# Inferring skin depth from the surface shear in a germanium zone at 1 MHz

I want the width of the induction field on the free surface, the skin depth $d$ and the melt conductivity $\sigma$ of a model germanium zone. The data are three values of surface shear and one field amplitude. First I need the law that connects shear to field.

## Conventions and premises

- The arc length along the free surface in a meridional plane is $s$; the depth into the melt is $n$. The directions $(s,\varphi,n)$ form a right-handed set, and $r(s)$ is the distance of the surface from the axis.
- The field is meridional. Its tangential component at the surface is $H(s)\cos\omega t$, with $H$ the **peak** amplitude and with the same phase at every $s$.
- The skin depth is $d=\sqrt{2/(\mu_0\sigma\omega)}$, with uniform $\sigma$ and $\omega=2\pi f$. It is much smaller than the length over which $H$ varies and than the radii of the surface.
- The melt has permeability $\mu_0$ and moves too slowly to alter the field. Displacement current is left out.
- The flow is steady, its viscous layer is much thicker than $d$, and surface tension is uniform. Pressure $p$ is counted after the hydrostatic part has been subtracted.

## From field to shear

In complex notation, with the factor $e^{i\omega t}$ understood, diffusion into the melt obeys $\partial_n^2H_s=(2i/d^2)H_s$. The decaying solution is

$$H_s=H(s)\,e^{-(1+i)n/d}.$$

The field has no divergence, so $\partial_nH_n=-\frac1r\partial_s(rH_s)$. Integrating from great depth gives

$$H_n=\frac{d}{1+i}\,\frac{1}{r}\frac{d(rH)}{ds}\,e^{-(1+i)n/d}.$$

To leading order in $d$ over the length of variation, the current density is

$$J_\varphi=\partial_nH_s=-\frac{1+i}{d}\,H\,e^{-(1+i)n/d}.$$

The time average of a product of two oscillating quantities is half the real part of one complex amplitude times the conjugate of the other. I apply this to both components of $\mathbf J\times\mathbf B$.

**Tangential part.** Here $f_s=\frac{\mu_0}{2}\mathrm{Re}(J_\varphi H_n^*)$. The complex factor is $(1+i)/(1-i)=i$, which has no real part. The mean tangential force therefore vanishes at this order, even where $r$ varies with $s$.

**Normal part.** Here

$$f_n=-\frac{\mu_0}{2}\mathrm{Re}(J_\varphi H_s^*)=\frac{\mu_0H^2}{2d}\,e^{-2n/d},$$

which pushes the melt inward.

So the drive has to come through the pressure. In the thin skin the normal balance is $\partial_np=f_n$. With $P(s)$ the pressure just below the skin,

$$p=P(s)-\frac{\mu_0H^2}{4}\,e^{-2n/d}.$$

The tangential balance $\eta\,\partial_n^2u=\partial_sp-f_s$, with viscosity $\eta$ and tangential velocity $u$, becomes

$$\eta\,\partial_n^2u=\frac{dP}{ds}-\frac{\mu_0}{4}\frac{d(H^2)}{ds}\,e^{-2n/d}.$$

The term $dP/ds$ belongs to the ordinary flow beneath the skin. The other term is a force confined to the skin, and its integral over depth is

$$\boxed{\;\tau=\frac{\mu_0d}{8}\,\frac{d(H^2)}{ds}\;}$$

To see that this integral acts as a surface traction, I write $u=u_c+u_k$, where $u_c$ is the flow beneath the skin continued up to $n=0$, and

$$u_k=-\frac{\tau d}{2\eta}\,e^{-2n/d}$$

is the part that decays within the skin. The true surface carries no shear, so $\partial_nu=0$ at $n=0$. Since $\eta\,\partial_nu_k=\tau$ there, the continued flow satisfies $-\eta\,\partial_nu_c=\tau$. That is the condition for a traction $\tau$ on the melt along $+s$. Where $H^2$ grows with $s$, $\tau$ is positive: the traction points toward stronger field.

## The data

I consider a weak probe field on a zone whose heat comes from elsewhere. The values below are made for this exercise and rounded as data are. They stand for the output of a flow calculation that resolves the skin. The shear is $-\eta\,\partial_nu_c$ at the surface, and I list its magnitude $T$. It points toward $s=0$, the place nearest the inductor turn.

| Reading | $s$ (mm) | $T$ (Pa) |
|---|---:|---:|
| 1 | 3 | 1.71 × 10⁻⁶ |
| 2 | 12 | 1.29 × 10⁻⁶ |
| 3 | 7 | 2.45 × 10⁻⁶ |

The peak field amplitude at $s=0$ is $H_0=$ 20.0 A/m. Each shear value has a relative standard error $\epsilon_T=$ 1 %, and the field amplitude has $\epsilon_H=$ 1 %. All errors are independent. Positions and frequency are taken as exact.

For the field I take the model profile

$$H^2(s)=H_0^2\,e^{-s^2/w^2},$$

with unknown width $w$. I use readings 1 and 2 for the inference and hold back reading 3 as a check.

## What the shear can and cannot tell

Putting the profile into the boxed law gives, for $s>0$,

$$T(s)=A\,\frac{s}{w^2}\,e^{-s^2/w^2},\qquad A=\frac{\mu_0dH_0^2}{4}.$$

The shear curve depends on two numbers, $w$ and $A$. It cannot separate $d$ from $H_0^2$, so the field amplitude is needed.

Would a map of absorbed power serve instead? The mean heating per volume is $|J_\varphi|^2/(2\sigma)$, with $|J_\varphi|^2=(2H^2/d^2)e^{-2n/d}$. Integrating over depth and inserting $1/\sigma=\mu_0\omega d^2/2$ gives the power per area

$$q=\frac{\mu_0\omega d}{4}H^2,\qquad\text{hence}\qquad \tau=\frac{1}{2\omega}\frac{dq}{ds}.$$

Power and shear carry the same product $dH^2$. At known frequency, a power map leaves the ambiguity in place.

## Inversion

Dividing $T_1/s_1$ by $T_2/s_2$ removes $A$:

$$K\equiv\ln\frac{T_1s_2}{T_2s_1}=\frac{s_2^2-s_1^2}{w^2},\qquad w=\sqrt{\frac{s_2^2-s_1^2}{K}}.$$

The data give $K=$ 1.67 and $w=$ 9.00 mm.

Reading 1 then gives

$$A=\frac{T_1w^2}{s_1}\,e^{s_1^2/w^2},$$

which is 5.16 × 10⁻⁸ Pa m. With the field amplitude,

$$d=\frac{4A}{\mu_0H_0^2},\qquad \sigma=\frac{1}{\pi f\mu_0d^2}.$$

I obtain $d=$ 0.410 mm and $\sigma=$ 1.50 × 10⁶ S/m. This conductivity belongs to the model melt behind the made-up data.

## How the errors carry through

Let $e_1$, $e_2$ and $e_H$ be small relative errors in $T_1$, $T_2$ and $H_0$. Then $\delta K=e_1-e_2$. Since $w$ varies as $K^{-1/2}$,

$$\frac{\delta w}{w}=-\frac{e_1-e_2}{2K}.$$

For $A$ I set $g=1/w^2$, so that $\ln A=\ln(T_1/s_1)-\ln g+gs_1^2$ and $\delta g=(e_1-e_2)/(s_2^2-s_1^2)$. Collecting terms,

$$\frac{\delta A}{A}=c_1e_1+c_2e_2,\qquad
c_1=\frac{s_2^2-w^2}{s_2^2-s_1^2},\quad
c_2=\frac{w^2-s_1^2}{s_2^2-s_1^2}.$$

The weights add to one. Here they are $c_1=$ 0.467 and $c_2=$ 0.533. For the skin depth and conductivity,

$$\frac{\delta d}{d}=c_1e_1+c_2e_2-2e_H,\qquad
\frac{\delta\sigma}{\sigma}=-2\,\frac{\delta d}{d}.$$

For independent errors the variances add, so the relative standard errors are

$$\epsilon_w=\frac{\epsilon_T}{\sqrt2\,K},\qquad
\epsilon_d=\sqrt{(c_1^2+c_2^2)\,\epsilon_T^2+4\epsilon_H^2},\qquad
\epsilon_\sigma=2\epsilon_d.$$

| Quantity | Inferred value | Standard error | Relative error (%) |
|---|---:|---:|---:|
| $w$ (mm) | 9.00 | 0.038 | 0.42 |
| $d$ (mm) | 0.410 | 0.0087 | 2.1 |
| $\sigma$ (S/m) | 1.50 × 10⁶ | 6.4 × 10⁴ | 4.2 |

Three things follow from these formulas.

1. The field reading contributes more to the error in $d$ than the two shear readings together: 2.0 % against 0.71 %. I would improve $H_0$ first.
2. A calibration error common to both shear readings, $e_1=e_2$, cancels in $w$. It passes into $d$ with weight one and into $\sigma$ with weight minus two.
3. Because $c_1+c_2=1$, the sum $c_1^2+c_2^2$ is smallest at $c_1=c_2=1/2$. This means $w^2=(s_1^2+s_2^2)/2$: positions on either side of $w$ suit the inference of $d$.

The convention for $H_0$ matters too. Had the quoted amplitude been a root-mean-square value, the peak value squared would be twice as large. The inferred $d$ would halve and $\sigma$ would become four times as large.

## The reading I held back

The profile makes $\ln(T/s)$ linear in $s^2$. I can therefore predict reading 3 directly from the other two:

$$T_3^{\rm pred}=s_3\left(\frac{T_1}{s_1}\right)^{a}\left(\frac{T_2}{s_2}\right)^{1-a},\qquad
a=\frac{s_2^2-s_3^2}{s_2^2-s_1^2}.$$

The prediction is 2.43 × 10⁻⁶ Pa, against the reading of 2.45 × 10⁻⁶ Pa. Their logarithms differ by 0.66 %. The expected standard error of that difference is $\epsilon_T\sqrt{1+a^2+(1-a)^2}$, or 1.3 %. The reading agrees with the profile within one standard error. This checks the shape of the field; it does not check $d$, which has dropped out of the prediction.

The shear rises from zero at $s=0$ to a single maximum at $s=w/\sqrt2=$ 6.36 mm, then falls off as the field dies away. The curve is the model $T(s)$ with $w=$ 9.00 mm and $A=$ 5.16 × 10⁻⁸ Pa m held at their inferred values, plotted with the three readings. It passes through readings 1 and 2 by construction, and the held-back reading 3 lies almost on it, close to the maximum.

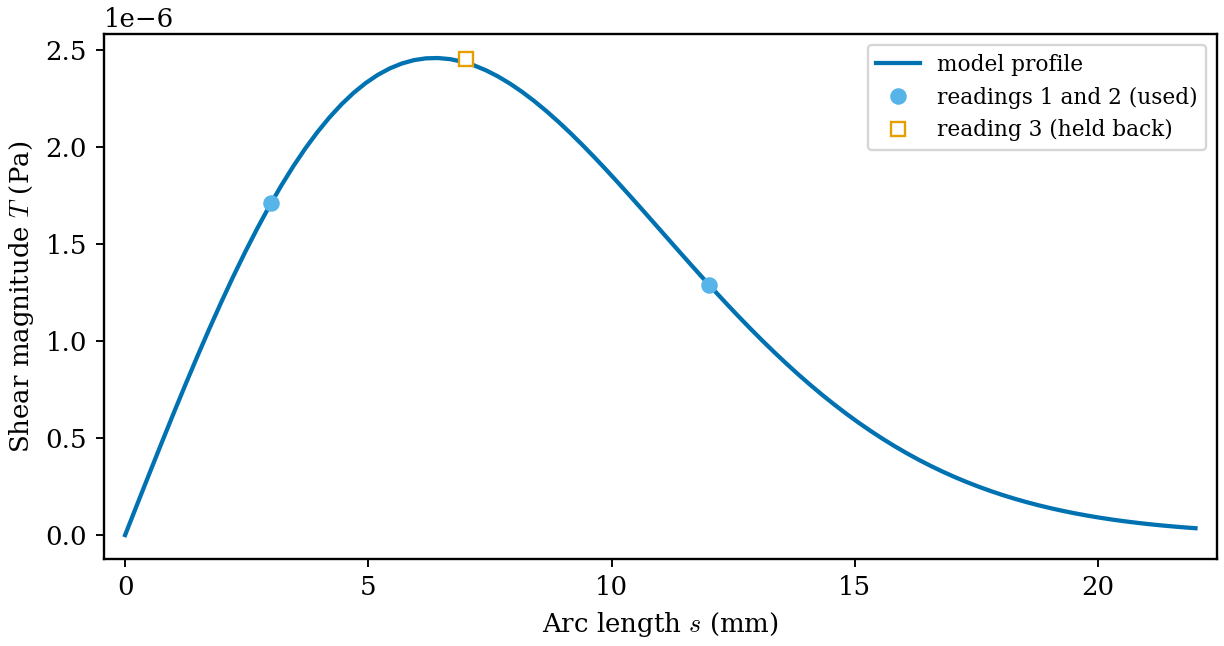

## Are the thin-skin premises consistent?

The inferred ratio $d/w$ is 0.046. For the viscous layer I need a viscosity and a density, and I take assumed values $\eta=$ 7 × 10⁻⁴ Pa s and $\rho=$ 5500 kg/m³.

Let the layer have thickness $\delta$ and velocity scale $U$. The shear sets $U=T\delta/\eta$. Equating the scales of inertia, $\rho U^2/w$, and viscous force, $\eta U/\delta^2$, gives

$$\delta=\left(\frac{\eta^2w}{\rho T}\right)^{1/3}.$$

With the largest reading, $T_3$, this estimate is 6.9 mm, more than ten times the inferred skin depth. The velocity correction $u_k$ at the surface has magnitude $Td/(2\eta)$. Relative to $U$ it is $d/(2\delta)$, or 3.0 %. Within this model, the inferred skin depth is consistent with the thin-skin law used to find it.